Seeds before the start: how far the incubation delay depends on a bare surface

Copper is deposited on TaN from a β-diketonate precursor. Let θ be the fraction of the surface covered by copper, and let coverage and added thickness h obey

dθ/dt = (k₁ + k₂θ)(1 − θ)
dh/dt = Gθ

Here k₁ > 0 is the rate constant for covering TaN without help from copper, k₂ > 0 is the rate constant for covering it with help from copper already present, and G is the growth rate of a fully covered surface. All three are constant in time. The thickness h is averaged over the surface and counts copper added after t = 0, so h(0) = 0.

If the surface starts bare, θ(0) = 0, the late thickness follows the line h = G(t − t₀) with

t₀ = ln(1 + k₂/k₁)/k₂.

The assumption examined here is the bare start. Suppose instead that a small fraction θ₀ of the TaN already carries copper at t = 0, and that these seeds act like any other covered area: they grow at rate G and help to cover their surroundings. The uncovered part keeps the same k₁ and k₂.

Step 1. Find where the bare start enters

The delay is the time lost to incomplete coverage. Integrating dh/dt gives

t − h/G = ∫₀ᵗ (1 − θ) dt′.

The uncovered fraction shrinks at a relative rate k₁ + k₂θ, which is at least k₁. It therefore falls at least as fast as exp(−k₁t), and the integral has a finite limit as t → ∞. That limit is the delay, D.

Pause and predict: can D be found without first solving for θ(t)?

Yes. Since θ rises steadily towards 1, it can replace time as the variable of integration. The rate equation gives

(1 − θ) dt = dθ/(k₁ + k₂θ).

The factor 1 − θ has cancelled, and

D(θ₀) = ∫ dθ/(k₁ + k₂θ), taken from θ₀ to 1.

The bare start enters at one place, the lower limit. Setting θ₀ = 0 returns D(0) = t₀. For a seeded surface,

D(θ₀) = (1/k₂) ln[(k₁ + k₂)/(k₁ + k₂θ₀)].

Step 2. Derive the first correction

The time saved by the seeds is the piece of the integral that has been removed:

S = t₀ − D(θ₀) = (1/k₂) ln(1 + x), with x = k₂θ₀/k₁.

Pause and predict: to first order in θ₀, does the saving depend on k₂?

Near θ = 0 the integrand is 1/k₁, and the removed strip has width θ₀. Hence

S ≈ S₁ = θ₀/k₁,
D(θ₀) ≈ t₀ − θ₀/k₁.

The constant k₂ has dropped out. There is a direct reason: a bare surface begins to cover itself at rate k₁, so to first order it needs a time θ₀/k₁ to reach the coverage that the seeds supply at once.

The constant k₂ returns when we ask how small θ₀ must be. For u ≥ 0, the function 1/(1 + u) lies between 1 − u and 1. Integrating from 0 to x gives

x − x²/2 ≤ ln(1 + x) ≤ x.

So S₁ overstates the saving, by at most x²/(2k₂) = k₂θ₀²/(2k₁²). As a fraction of S₁, the excess is at most x/2. The condition for the first correction is therefore x ≪ 1, or θ₀ ≪ k₁/k₂. The condition θ₀ ≪ 1 does not suffice when k₂ is much larger than k₁.

Step 3. Put in numbers

Take a model of the copper-on-TaN process with these assumed parameters:

k₁ = 0.001 s⁻¹
k₂ = 0.1 s⁻¹
G = 0.2 nm/s
θ₀ = 0.002

The results below belong to this model.

Pause and predict: the seeds cover a fraction 0.002 of the surface. Is the delay shortened by about that same fraction?

The bare-surface delay is t₀ = 46.2 s. The first correction is S₁ = 2 s, which is 4.33 percent of t₀. The seeds cover 0.20 percent of the surface, so to first order their effect on the delay is 21.7 times their share of the area.

This amplification follows from the formulas:

S₁/t₀ = θ₀ · (k₂/k₁)/ln(1 + k₂/k₁).

Because ln(1 + a) < a for a > 0, the factor multiplying θ₀ exceeds 1 for every positive k₂/k₁.

Now compare the first correction with the full logarithm. Here x = 0.200.

Quantity: first correction; full expression
Time saved: 2 s; 1.82 s
Delay: 44.15 s; 44.33 s
Extra late thickness: 0.400 nm; 0.365 nm

The first correction overstates the saving by 0.177 s, within the bound x²/(2k₂) = 0.200 s. The last row is GS₁ or GS. It is the late thickness gained over a bare surface at equal deposition time. It stays constant as the film thickens, because the two late lines have the same slope G.

Step 4. Check the result with a head start

There is a second way to see the saving. A surface with coverage θ₀ is at the point that a bare surface reaches after a time t_b. Integrating dt = dθ/[(k₁ + k₂θ)(1 − θ)] from 0 to θ₀ gives

t_b = [1/(k₁ + k₂)] ln[(1 + x)/(1 − θ₀)].

Pause and predict: is the saving S equal to t_b?

Not quite. The seeded surface skips the time t_b, but it also skips the copper that a bare surface would have added during that time. Thus

S = t_b − ∫ θ dt, with θ the bare-start coverage and t running from 0 to t_b.

To first order t_b = θ₀/k₁. The integral is at most θ₀t_b, which is of second order, so both routes give the same first correction. In the model t_b = 1.8250 s and S = 1.8232 s. The difference, 0.00177 s, is the growth skipped, expressed as time at the full rate G.

Step 5. Find where the first correction breaks down

Try this before reading on: what seed coverage halves the delay?

Setting D(θ₀) = t₀/2 requires 1 + k₂θ₀/k₁ = √(1 + k₂/k₁), and so

θ_half = 1/[1 + √(1 + k₂/k₁)].

For the assumed rate constants θ_half = 0.0905. At this coverage the first correction would claim a saving of θ_half/k₁ = 90.5 s, more than the entire bare-surface delay of 46.2 s. The true saving in the model is half that delay, 23.1 s. Here x = 9.05, so the condition x ≪ 1 is violated even though most of the surface is still bare. At such coverages the full logarithm replaces the linear term.

The two curves run together at small θ₀ and separate visibly around θ₀ = k₁/k₂. They show the time saved according to the first correction S₁ and the full expression S, against the seed coverage, with k₁ = 0.001 s⁻¹ and k₂ = 0.1 s⁻¹ held fixed. At θ_half the first correction already lies above the bare-surface delay t₀, whereas the full expression reaches t₀ only at θ₀ = 1.

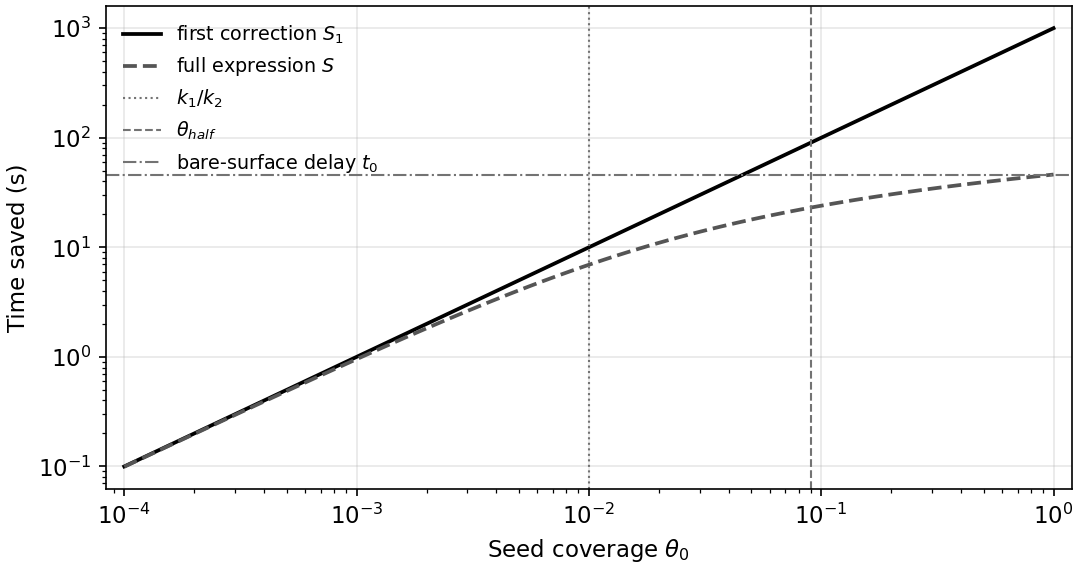

